# M1 decay of $2s_{1/2}$ and $1s2s\,{}^3S_1$: the missing screening term

The attempt worked below is **wrong**: it uses the large-$Z$ limit of the two-electron rate at finite $Z$. The operator and rate formulas that precede it serve both the attempt and its repair.

## Premises and operator

Take a point nucleus of charge $Z$ and infinite mass, an electron $g$ factor of 2, and the leading order in $\alpha Z$. Use atomic units, with kinetic momentum $\mathbf p+\boldsymbol{\mathcal A}$. The spin terms of the Breit–Pauli Hamiltonian linear in the radiation field are, for each electron,

$$\tfrac12\boldsymbol\sigma\cdot\mathbf B(\mathbf r)-\frac{\alpha^2}{4}p^2\,\boldsymbol\sigma\cdot\mathbf B+\frac{\alpha^2}{8}\boldsymbol\sigma\cdot(\mathbf E\times\mathbf p-\mathbf p\times\mathbf E)+\frac{\alpha^2Z}{4r^3}\boldsymbol\sigma\cdot(\mathbf r\times\boldsymbol{\mathcal A}).$$

With $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$, the spin–orbit terms of an electron pair add the singlet–triplet coupling

$$\frac{\alpha^2}{8r_{12}^3}(\boldsymbol\sigma_1-\boldsymbol\sigma_2)\cdot\left[\mathbf r_{12}\times(\boldsymbol{\mathcal A}_1+\boldsymbol{\mathcal A}_2)\right].$$

From here on, measure lengths in $a_0/Z$ and energies in $Z^2E_h$. The photon energy is $w$ in these units, and

$$h=\frac{p^2}{2}-\frac1r,\qquad H=h_1+h_2+\frac{\lambda}{r_{12}},\qquad \lambda=\frac1Z .$$

For one electron, $H=h$.

Between S states, average over angles. Then $\mathbf B(\mathbf r)$ becomes $\mathbf B_0(1-\alpha^2Z^2w^2r^2/6)$, where $\mathbf B_0$ is the field at the nucleus. In the other terms use $\boldsymbol{\mathcal A}=\mathbf B_0\times\mathbf r/2$, $\mathbf E=-\partial_t\boldsymbol{\mathcal A}$ and $\mathbf r\cdot\mathbf p+\mathbf p\cdot\mathbf r=i[H,r^2]$. Each electron couples as $\tfrac12\boldsymbol\sigma\cdot\mathbf B_0\,(1-\alpha^2Z^2\tilde q)$, where, term by term,

$$\tilde q=\frac{w^2r^2}{6}+\frac{p^2}{2}-\frac{w^2r^2}{12}-\frac1{6r}.$$

The 1 contributes nothing, even with the $(\alpha Z)^2$ corrections to the wavefunctions. For one electron, $1s$ and $2s$ stay orthogonal. For two, the total spin annihilates ${}^1S_0$, and $J=0$ forbids a ${}^3S$ admixture in the ground state.

Write $\Delta f=f(1)-f(2)$ and $W=\Delta(r^2)/r_{12}^3$. The singlet–triplet coupling is

$$-\tfrac14\alpha^2Z^2\,(\boldsymbol\sigma_1-\boldsymbol\sigma_2)\cdot\mathbf B_0\left(\Delta\tilde q-\tfrac16\lambda W\right).$$

Taking $[H,[H,\Delta(r^2)]]$ between the two eigenstates gives

$$\left\langle w^2\Delta(r^2)+2\Delta(p^2)-2\Delta(1/r)+2\lambda W\right\rangle=0 .$$

Adding one twelfth of this removes $W$ and replaces $\tilde q$ by

$$q=\frac{2p^2}{3}-\frac1{3r}+\frac{w^2r^2}{6}.\tag{1}$$

The commutator $[h,[h,r^2]]$ gives the same replacement for one electron.

A transition moment $\boldsymbol\mu$, in Bohr magnetons, radiates at the rate $\tfrac13\alpha^5\omega^3\sum_f|\boldsymbol\mu_{fi}|^2$ in atomic units, with $\omega=Z^2w$. The spin sum is 3 for $\boldsymbol\sigma$ and 1 for $(\boldsymbol\sigma_1-\boldsymbol\sigma_2)/2$. With $A_*=\alpha^9E_h/\hbar=\alpha^{11}mc^2/\hbar$, the one- and two-electron rates are

$$A_1=A_*Z^{10}w^3\langle1s|q|2s\rangle^2,\qquad A_2=\tfrac13A_*Z^{10}w^3M^2.\tag{2}$$

Here $M=\langle S|\Delta q|T\rangle$, and $S$ and $T$ are the spatial functions of $1s^2\,{}^1S_0$ and $1s2s\,{}^3S_1$.

## The wrong attempt

**Line 1.** The reduced radial functions of $1s$ and $2s$ are

$$a=2re^{-r},\qquad b=\frac{r}{\sqrt2}\left(1-\frac r2\right)e^{-r/2},$$

with $\varepsilon_a=-1/2$, $\varepsilon_b=-1/8$ and $w_0=3/8$. Integration gives

$$\langle a|r^{-1}|b\rangle=\frac{4\sqrt2}{27},\qquad \langle a|p^2|b\rangle=\frac{8\sqrt2}{27},\qquad \langle a|r^2|b\rangle=-\frac{512\sqrt2}{243}.$$

By (1), $q_{ab}=\langle a|q|b\rangle=(16-4-4)\sqrt2/81=8\sqrt2/81$. By (2),

$$A_1=\frac{\alpha^{11}Z^{10}}{972}\,\frac{mc^2}{\hbar},\tag{3}$$

which is $Z^{10}$ times 2.50 × 10⁻⁶ s⁻¹.

**Line 2.** "At any $Z$, put both electrons in these orbitals." With the first factor of each product belonging to electron 1,

$$S_0=aa,\qquad T_0=\frac{ba-ab}{\sqrt2},\qquad w=w_0,\qquad M=M_0=\sqrt2\,q_{ab}.$$

**Line 3.** Then (2) gives $A_2^{(0)}=\tfrac23A_1$, which is $Z^{10}$ times 1.66 × 10⁻⁶ s⁻¹.

**Wrong answer:** 0.0982 s⁻¹ for Li⁺ and 1.62 × 10¹¹ s⁻¹ for Sn⁴⁸⁺.

## The symptom

In Li⁺ the photon of line 2 carries more energy than it takes to ionise the ground state.

To show this, define $U_{xy}(r)=\int_0^\infty x(s)\,y(s)\,ds/\max(r,s)$, so that

$$U_{aa}=\frac1r-\left(1+\frac1r\right)e^{-2r},\qquad U_{ab}=\frac{4\sqrt2}{27}\left(1+\frac{3r}{2}\right)e^{-3r/2}.$$

The mean values of $1/r_{12}$ are $\langle a|U_{aa}|a\rangle=5/8$ in $S_0$ and

$$\langle b|U_{aa}|b\rangle-\langle a|U_{ab}|b\rangle=\frac{17}{81}-\frac{16}{729}=\frac{137}{729}$$

in $T_0$. The variational principle gives $E_T\le-5/8+137\lambda/729$. At $Z=3$ this lies below the ionisation threshold $-1/2$. The triplet is bound, so its photon must carry less than the ionisation energy.

For the ground state, $\langle S_0|r_{12}|S_0\rangle=35/16$. The Cauchy–Schwarz inequality then gives the operator bound $1/r_{12}\ge\tfrac{16}{35}|S_0\rangle\langle S_0|$. Hence $E_S\ge-1+16\lambda/35$ for $Z\ge2$.

The ionisation energy of Li⁺ in this Hamiltonian is therefore at most 85.1 eV. Line 2 emits 91.8 eV.

## The faulty line

Line 2 is at fault. $S_0$ and $T_0$ are eigenfunctions of $h_1+h_2$, so using them sets $\lambda=0$ and discards the screening of each electron by the other. Line 1 stands. Line 3 is the limit $\lambda\to0$ of the ratio $A_2/A_1$.

## Mended derivation

Keep first order in $\lambda$ in both factors of $A_2$.

**Photon energy.** The two mean repulsions give

$$w=w_0+\lambda w_1,\qquad w_1=\frac{137}{729}-\frac58 ,$$

so $w_1/w_0$ = −1.166.

**Amplitude.** Write $M=M_0[1+\lambda(\delta_S+\delta_T+\delta_w)]$. The three terms come from the changes in $S$, in $T$ and in the $w^2$ of (1).

The first-order change of each state is its reduced resolvent acting on $r_{12}^{-1}S_0$ or $r_{12}^{-1}T_0$. The resolvent is Hermitian, so let it act on the other side of the matrix element. With $q$ taken at $w_0$, it meets

$$\Delta q\,T_0=\frac{(qb)a+a(qb)-(qa)b-b(qa)}{\sqrt2},\qquad \Delta q\,S_0=(qa)a-a(qa).$$

The first is taken at energy $2\varepsilon_a$, the second at $\varepsilon_a+\varepsilon_b$. In every product one electron remains in $a$ or $b$. The problem thus reduces to the one-electron resolvent $g(\varepsilon)=(\varepsilon-h)^{-1}$, with any state of vanishing denominator omitted:

$$u=g(\varepsilon_a)\,qb,\qquad y=g(2\varepsilon_a-\varepsilon_b)\,qa,\qquad v=g(\varepsilon_b)\,qa .$$

Integrating $1/r_{12}$ over the remaining electron gives

$$\delta_S=\frac{\langle a|U_{aa}|u\rangle-\langle a|U_{ab}|y\rangle}{q_{ab}},\qquad \delta_T=\frac{\langle b|U_{aa}|v\rangle-\langle a|U_{ab}|v\rangle}{q_{ab}}.$$

Differentiating (1) with respect to $w$ gives

$$\delta_w=\frac{w_0w_1\langle a|r^2|b\rangle}{3q_{ab}}=-\frac{w_1}{w_0}.$$

Solve the linear equations for $u$, $y$ and $v$ in the Laguerre basis $re^{-r}L_n^1(2r)$, $n=0,\dots,15$. The results are $\delta_S$ = -0.471, $\delta_T$ = -0.995 and $\delta_w$ = 1.166, with sum -0.301.

**Rate.** Since $A_2\propto w^3M^2$, to first order in $1/Z$

$$A_2=\frac23\,\frac{\alpha^{11}Z^{10}}{972}\,\frac{mc^2}{\hbar}\left(1+\frac{\kappa}{Z}\right),\qquad \kappa=\frac{3w_1}{w_0}+2(\delta_S+\delta_T+\delta_w).\tag{4}$$

The factor $w^3$ contributes -3.50 and the squared amplitude -0.60, so $\kappa$ = -4.10.

## Size of the error

All rates here are those of leading order in $\alpha Z$. For tin, $Z$ = 50, the expansion parameters are $(\alpha Z)^2$ = 0.133 and $1/Z$ = 0.020.

**One-electron Sn⁴⁹⁺.** There is no second electron to screen the nucleus, so the slip causes no error. Equation (3) gives $A_1$ = 2.44 × 10¹¹ s⁻¹.

**Two-electron Sn⁴⁸⁺.** The error enters when two thirds of that rate is assigned to this ion. Equation (4) gives 1.49 × 10¹¹ s⁻¹ in place of 1.62 × 10¹¹ s⁻¹, a reduction of 8.2 %. The ratio $A_2/A_1$ is 0.612 in place of $2/3$.

**Lower $Z$.** The omitted term grows as $1/Z$ relative to the one kept:

| Ion | $Z$ | Unscreened $A_2^{(0)}$ (s⁻¹) | Omitted relative term $\kappa/Z$ |
|---|---|---|---|
| Sn⁴⁸⁺ | 50 | 1.62 × 10¹¹ | −0.0820 |
| Si¹²⁺ | 14 | 4.81 × 10⁵ | −0.293 |
| C⁴⁺ | 6 | 101 | −0.683 |
| Li⁺ | 3 | 0.0982 | −1.37 |

For $Z\le4$ the first-order term outweighs the leading one and (4) turns negative. The expansion cut off at this order therefore supplies no rate for Li⁺.

The ratio $A_2/A_1$ is plotted against $Z$ at leading order in $\alpha Z$: the unscreened value $2/3$, the first-order result (4), and (4) with only the $w^3$ contribution to $\kappa$. Most of the drop below $2/3$ comes from the smaller photon energy. The curve of (4) approaches the unscreened value only at large $Z$, reaching 0.612 for tin, and crosses zero at $Z$ = 4.10, where the first-order expansion has already failed.

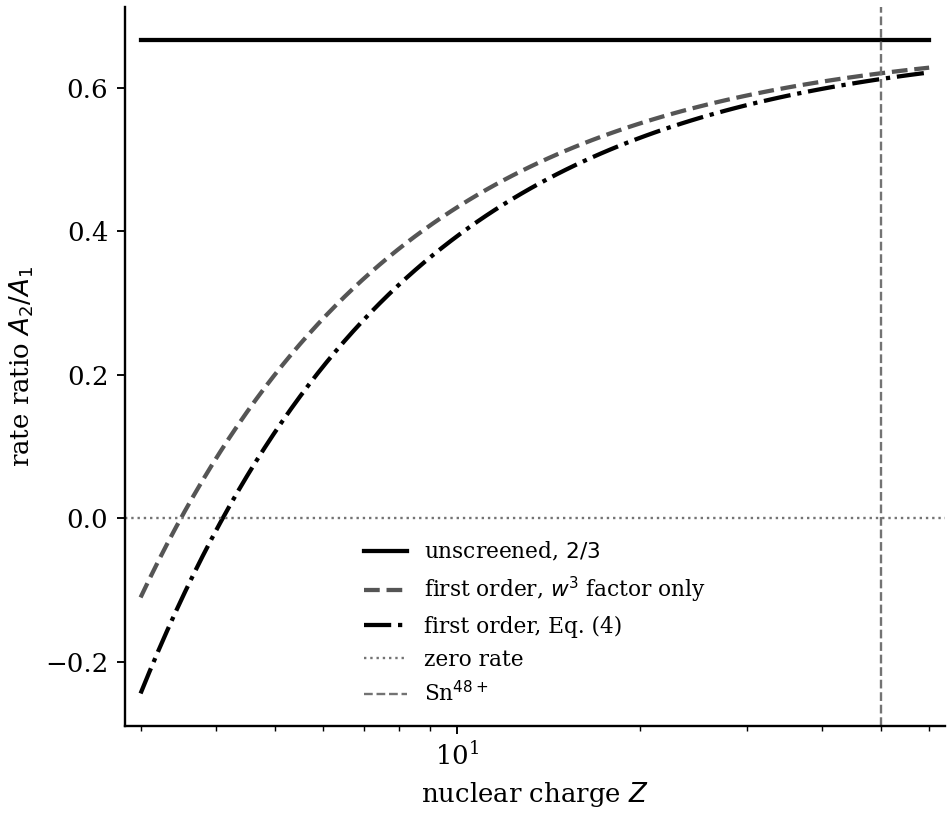

